# Complexing strength under kinetic and oxygen-limited etching

For two intersecting Tafel lines, the mixed-potential rule is familiar: make dissolution thermodynamically easier and the metal corrodes faster, at a lower potential. Here that limit is set beside a model metal with data close to those of iron, etched at pH 11 by dissolved oxygen in the presence of a ligand. The ligand forms a 1:1 complex with the divalent cation, with stability constant $\beta$. In panel (a), look at which part of the black oxygen curve the two metal lines cross.

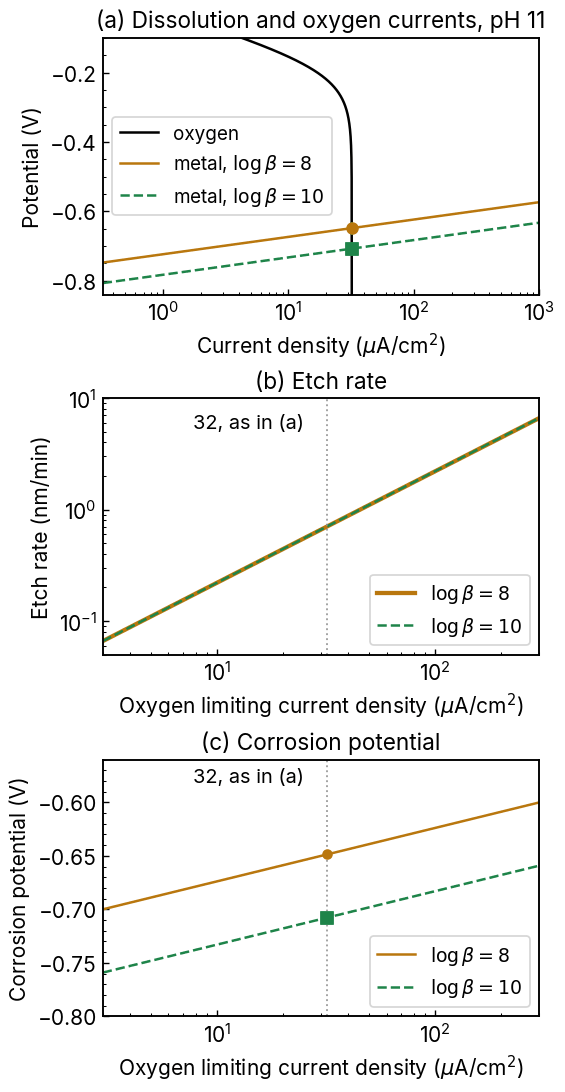

Both crossings lie on the vertical stretch, where oxygen arrives no faster however negative the metal becomes. The Tafel limit survives only near the top of the panel, where the black curve bends away towards its charge-transfer branch.

## What carries over

The condition for the corrosion potential is the same in both limits: anodic and cathodic currents are equal. So is the effect of the ligand on the metal line. With the ligand in excess and the total dissolved metal fixed, raising $\log\beta$ by 2 lowers the dissolution equilibrium by $(59/2)\times 2 = 59$ mV. The model holds the exchange current density $i_0$ constant, so the whole metal line slides down without changing slope.

## What changes

Let $b_a$ be the anodic Tafel slope. Read it from panel (c) as the rise of either line between 10 and 100 µA/cm². The cathodic slope of the oxygen reaction is $b_c = 115$ mV per decade. If oxygen supply were unlimited, a 59 mV downward shift would raise the current by $59/(b_a+b_c) = 0.36$ decade. The two limits then respond as follows:

| Change | Tafel limit | Oxygen-limited |
|---|---|---|
| $\log\beta$ up by 2: rate | × 2.3 | unchanged |
| $\log\beta$ up by 2: potential | −41 mV | −59 mV |
| Oxygen limit × 10: rate | unchanged | × 10 |
| Oxygen limit × 10: potential | unchanged | $+b_a$ |

In the Tafel limit, the sloping cathodic line shares the shift between current and potential. A vertical cathodic line leaves nothing to share: the potential takes all of it. That is why the two lines coincide in panel (b) and stay apart in panel (c).

The oxygen-limited column condenses into two relations,

$$v=\frac{i_L V_m}{2F},\qquad E_\mathrm{corr}=E_M+b_a\log_{10}\frac{i_L}{i_0},$$

where $v$ is the etch rate, $i_L$ the oxygen limiting current density, $V_m$ the molar volume of the metal, $F$ the Faraday constant, and $E_M$ the equilibrium potential of dissolution with the ligand present. Only the second relation contains $\beta$, through $E_M$.

## A new case

Take a ligand with $\log\beta=9$ and stir until $i_L=100$ µA/cm². The rate needs no new curve: read it from panel (b) at 100. For the potential, go to 100 in panel (c) and take the point midway between the two lines, because $E_M$ is linear in $\log\beta$ while the complex dominates. This gives about −0.65 V.

The relations also tell you how to change the rate at constant potential. The two shifts cancel when

$$\Delta\log\beta=\frac{2b_a}{59\ \mathrm{mV}}\,\Delta\log i_L .$$

With the slope you read from panel (c), each tenfold increase in oxygen supply must be accompanied by a rise of about 1.7 in $\log\beta$. The faster etch then runs at the old potential.

## Where a second cathodic reaction enters

The model lets only oxygen take up electrons. At pH 11 the reversible hydrogen potential is −0.65 V, so draw a horizontal line there in panel (c). The entire dashed line lies below it, while the solid line crosses it close to the dotted marker. Below that level water can also be reduced, and the current balance becomes $i_\mathrm{corr}=i_L+i_\mathrm{H}$, with $i_\mathrm{H}$ the hydrogen current density.

Since $i_\mathrm{H}$ grows as the potential falls, a stronger ligand could then speed up etching after all. How much depends on the hydrogen kinetics of the surface. The coincidence in panel (b) therefore applies to a metal on which hydrogen evolution is slow compared with the oxygen supply.

Timing: the run behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
